Square-root energy law for Ar⁺ on chlorinated silicon: a worked problem with margin comments

PROBLEM

Argon ions strike a chlorinated silicon surface at normal incidence. E is the kinetic energy of an ion in the laboratory frame as it reaches the surface. The yield Y is the number of silicon atoms removed per ion, whatever number of chlorine atoms leaves with them. The chlorine supply holds the composition of the surface layer fixed at all energies considered.

Data:
• Atomic masses: Ar 39.95 amu, Si 28.09 amu, Cl 35.45 amu.
• Two yield readings, posed for this problem: Y₁ = 1.3 at E₁ = 100 eV and Y₂ = 3.1 at E₂ = 350 eV.
• Working energy E = 200 eV and ion current density j = 0.5 mA/cm², carried by singly charged ions.
• Assumed density of silicon atoms in the model solid: n = 5 × 10²² cm⁻³.

Find:
(a) the energy law of the yield, if the yield follows nuclear stopping with power-law scattering of exponent m = 1/4 and vanishes at a threshold Eth;
(b) its coefficient A and the threshold Eth;
(c) the yield and the etch rate at the working energy;
(d) the energy at which the yield is twice that of (c);
(e) the mean yield when the ion energies are spread uniformly over E ± Δ, with Δ = 100 eV.

SOLUTION, WITH COMMENTS

Part (a): the law

1. "Power-law scattering": where does m come from?

Let an ion of mass M₁ and speed v pass an atom of mass M₂, initially at rest, at impact parameter b. Let the repulsion be V(r) = K/r^s. For a small deflection the path is taken as a straight line, with x the distance along it and r² = x² + b². The sideways momentum given to the atom is then

p = (1/v) ∫ (−∂V/∂b) dx, with x from −∞ to ∞.

The substitution x = bu takes all of b out of the integral and leaves p ∝ K/(v b^s). For s = 4 the integral can be written down:

p = (1/v) ∫ 4Kb/(x² + b²)³ dx = 3πK/(2vb⁴).

The energy transferred is T = p²/(2M₂). With v² = 2E/M₁ this becomes

T = G/(E b⁸), G = 9π²K²M₁/(16M₂).

For general s the same steps give T ∝ 1/(E b^(2s)). Hence b² ∝ (ET)^(−1/s), and the exponent is m = 1/s. The value m = 1/4 therefore stands for a repulsion that falls as r⁻⁴ over the distances that matter. It is a premise about the potential, and the stopping calculation does not supply it.

2. From impact parameter to cross section

A transfer larger than T requires an impact parameter smaller than b(T), so the cross section for such transfers is πb². It decreases as T grows, which is why a minus sign appears when it is differentiated:

dσ = −π (db²/dT) dT.

With b² = (G/(ET))^(1/4),

dσ = C E^(−1/4) T^(−5/4) dT, C = (π/4) G^(1/4).

For general m the form is

dσ = C E^(−m) T^(−1−m) dT,

where C now depends on m. Two powers of energy are present, one of the ion energy E and one of the transfer T. If the factor E^(−m) is dropped, the final exponent comes out as 1 − m instead of 1 − 2m.

3. The upper limit of the transfer

In a head-on elastic collision the struck atom leaves with speed 2M₁v/(M₁ + M₂). Its energy is the largest possible transfer:

Tmax = γE, γ = 4M₁M₂/(M₁ + M₂)².

For Ar on Si, γ = 0.9696; for Ar on Cl, γ = 0.9964. At the working energy the limits are 193.9 eV and 199.3 eV.

The cross section of comment 2 was derived for small deflections. Power-law scattering adds the premise that the same form holds up to Tmax.

4. The stopping integral

The nuclear stopping cross section is the transfer weighted with its cross section:

Sn(E) = ∫ T dσ = C E^(−m) ∫ T^(−m) dT, with T from 0 to γE.

For m < 1 the integral converges at its lower end, and

Sn(E) = C γ^(1−m) E^(1−2m)/(1 − m).

The exponent has two sources. The upper limit contributes 1 − m, and the prefactor contributes −m. For m = 1/4,

Sn(E) = (4/3) C γ^(3/4) √E.

The units agree: C carries area × energy^(1/2), so Sn carries area × energy.

The number of collisions behaves differently. Between a lower limit T₀ and γE, the integral of T^(−5/4) is 4[T₀^(−1/4) − (γE)^(−1/4)], which grows without bound as T₀ → 0. The factor T in the stopping integral removes this divergence.

5. A layer with two kinds of atom

The chlorinated layer contains Si and Cl with atomic fractions x_Si and x_Cl. If the two kinds of atom scatter independently, the stopping per atom is the sum

Sn = (4/3) (x_Si C_Si γ_Si^(3/4) + x_Cl C_Cl γ_Cl^(3/4)) √E.

The masses, the potential strengths and the composition enter the bracket. The power of E is common to both terms because both use m = 1/4. A composition that varied with E would make the bracket depend on energy, and the square root would be lost; this is why the problem fixes the composition. Below, Cγ^(3/4) stands for the bracket.

6. "The yield follows nuclear stopping"

This is the cascade premise. The energy deposited near the surface per unit depth is taken as proportional to Sn at the entry energy, and each unit of deposited energy is taken to release the same number of silicon atoms. With a constant κ independent of E,

Y₀(E) = κ Sn(E) = A√E, A = (4/3) κ C γ^(3/4).

Y₀ vanishes at E = 0, so it contains no threshold.

7. "Vanishes at a threshold": which premise gives the subtraction?

The condition Y(Eth) = 0 does not fix the function. Both A(√E − √Eth) and A√(E − Eth) satisfy it, and for both the ratio to A√E tends to 1 at high energy. A further premise is needed: above the threshold, the yield grows with energy at the cascade rate,

dY/dE = dY₀/dE = A/(2√E) for E > Eth.

Integration from Eth, where Y = 0, gives

Y(E) = A(√E − √Eth) for E ≥ Eth, and Y = 0 below.

This is the law asked for in (a). The threshold enters as a constant of integration.

The rival form has a different slope, A/(2√(E − Eth)), which diverges at the threshold. The difference between the two forms, A[√(E − Eth) − √E + √Eth], tends to A√Eth at high energy. The relative difference dies out, while the absolute one does not.

8. Can the subtraction come from a cut in the stopping integral?

Suppose that transfers below some energy U release nothing and are left out of the integral. For one kind of atom and γE > U this gives

∫ T dσ from U to γE = Sn(E) − (4/3) C E^(−1/4) U^(3/4).

The subtracted term falls as E^(−1/4), whereas the law of comment 7 subtracts a constant. The cut is therefore a different model. As a fraction of Sn the omitted part is (U/(γE))^(3/4). With an assumed U = 5 eV and the γ of silicon, it is 0.0643 at the working energy, and the cut integral reaches zero at E = U/γ = 5.16 eV. Neither number is used below.

Part (b): coefficient and threshold

9. Two readings, two unknowns

The law is a straight line in the variable √E. Its slope is A, and its intercept on the √E axis is √Eth. Subtracting the two readings removes the threshold:

A = (Y₂ − Y₁)/(√E₂ − √E₁)
= (3.1 − 1.3)/(18.71 − 10.00) eV^(−1/2)
= 0.2067 eV^(−1/2).

The first reading then gives

√Eth = √E₁ − Y₁/A = 3.711 eV^(1/2),
Eth = 13.8 eV.

The intercept must be checked for its sign before it is squared. A negative intercept would also give a positive square, but the resulting energy would not satisfy the law. Here the intercept is positive.

Comment 9, the straight line through two readings, is drawn here as yield against √E, with A = 0.2067 eV^(−1/2) and √Eth = 3.711 eV^(1/2) held fixed. The law passes through both readings and reaches zero at √Eth. Above the threshold it runs parallel to the cascade yield A√E and lies below it by a constant amount.

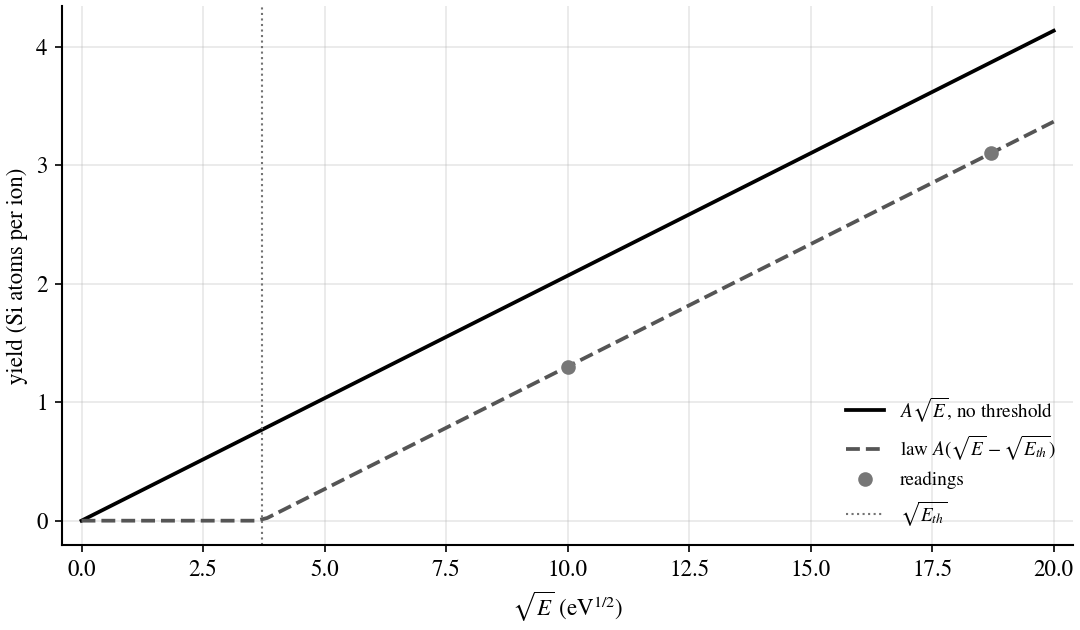

10. How firmly do the readings hold the threshold?

Eliminating A gives

√Eth = (Y₂√E₁ − Y₁√E₂)/(Y₂ − Y₁).

Y₁ acts twice: a larger Y₁ lowers the numerator and also changes the denominator. The derivative at fixed Y₂ is

∂√Eth/∂Y₁ = −Y₂(√E₂ − √E₁)/(Y₂ − Y₁)²,

which is negative. If Y₁ is raised by the fraction 0.05, the same two steps return Eth = 9.92 eV in place of 13.8 eV. The relative change of the threshold is −0.280, larger in magnitude than that of the reading. The threshold lies outside the interval of the readings, so the line must be extended to reach it, and squaring the intercept enlarges a small relative change further.

Part (c): yield and etch rate

11. The yield at the working energy

Y = A(√E − √Eth)
= 0.2067 eV^(−1/2) × (14.14 − 3.711) eV^(1/2)
= 2.16 silicon atoms per ion.

The units of A and √E cancel. If energies are inserted in joules, A must be converted as well, by the square root of the ratio of the units.

The rival form of comment 7, with the same A and Eth, would give 2.82. With A and Eth held equal, the two forms still differ at E/Eth = 14.5. With these constants the rival form lies above both readings, so A and Eth fitted for one form must not be inserted in the other.

12. From yield to etch rate

Each singly charged ion carries one elementary charge e, so the ion flux is

Γ = j/e = 3.12 × 10¹⁵ cm⁻² s⁻¹.

Here j is the current density of the ions alone; a measured total current that includes electrons would have to be corrected first.

The silicon removed per area and time is YΓ. In the steady state the chlorinated layer keeps its thickness and composition, so every silicon atom that leaves it is replaced by one from the solid below. The interface therefore recedes at

R = YΓ/n = 1.35 nm/s.

The density in this formula is that of the silicon below the layer. The density of the chlorinated layer drops out because the layer moves without changing. Since n is assumed, R is a result for the model solid.

13. Why a log-log plot does not show the slope 1/2

The local exponent of the law is

d ln Y/d ln E = √E/(2(√E − √Eth)).

For Eth > 0 this exceeds 1/2 at every energy above the threshold, and it tends to 1/2 as E grows. At the working energy it is 0.678. Equating this number to 1 − 2m would give m = 0.161, although the law was built with m = 1/4. The scattering exponent belongs to the slope dY/dE, from which the threshold constant has disappeared: that slope varies as E^(−2m), here as E^(−1/2).

Near the threshold the law can be rewritten without approximation as

Y = A(E − Eth)/(√E + √Eth).

As E → Eth the denominator tends to 2√Eth, and the yield starts linearly in E − Eth.

Part (d): doubling the yield

14. Twice the yield, but less than four times the energy

Let E′ be the energy sought. The same A and Eth are taken to hold up to E′. Then

√E′ − √Eth = 2(√E − √Eth),
√E′ = 2√E − √Eth,
E′ = (2√E − √Eth)² = 604 eV.

The ratio is

E′/E = (2 − √(Eth/E))² = 3.02.

A pure square root would require the factor 4. The threshold lowers the factor because the yield is proportional to the distance of √E from √Eth. When √E − √Eth doubles, √E itself less than doubles.

Part (e): a spread of ion energies

15. The mean yield is not the yield at the mean energy

For a uniform distribution between E − Δ and E + Δ,

⟨√E⟩ = (1/(2Δ)) ∫ √ε dε = [(E + Δ)^(3/2) − (E − Δ)^(3/2)]/(3Δ),

where ε runs over the interval. With the data this is 13.99 eV^(1/2), against √E = 14.14 eV^(1/2). The lower edge of the distribution, 100 eV, lies above Eth, so every ion obeys the same branch of the law and

⟨Y⟩ = A(⟨√E⟩ − √Eth) = 2.12.

This is below the value 2.16 of part (c), by the fraction 0.015. The sign follows from the curvature: √E is concave, so what the slower ions lose exceeds what the faster ions gain. If the distribution reached below Eth, the integral for the yield would have to start at Eth, because the formula turns negative there while the yield is zero.

RESULTS

(a) Y = A(√E − √Eth) for E ≥ Eth.
(b) A = 0.207 eV^(−1/2), Eth = 13.8 eV.
(c) Y = 2.16 silicon atoms per ion, R = 1.35 nm/s.
(d) E′ = 604 eV.
(e) ⟨Y⟩ = 2.12 silicon atoms per ion.

The premises are power-law scattering with m = 1/4 up to the largest transfer, a yield slope proportional to that of nuclear stopping, a fixed surface composition, and constant A and Eth over the energies used.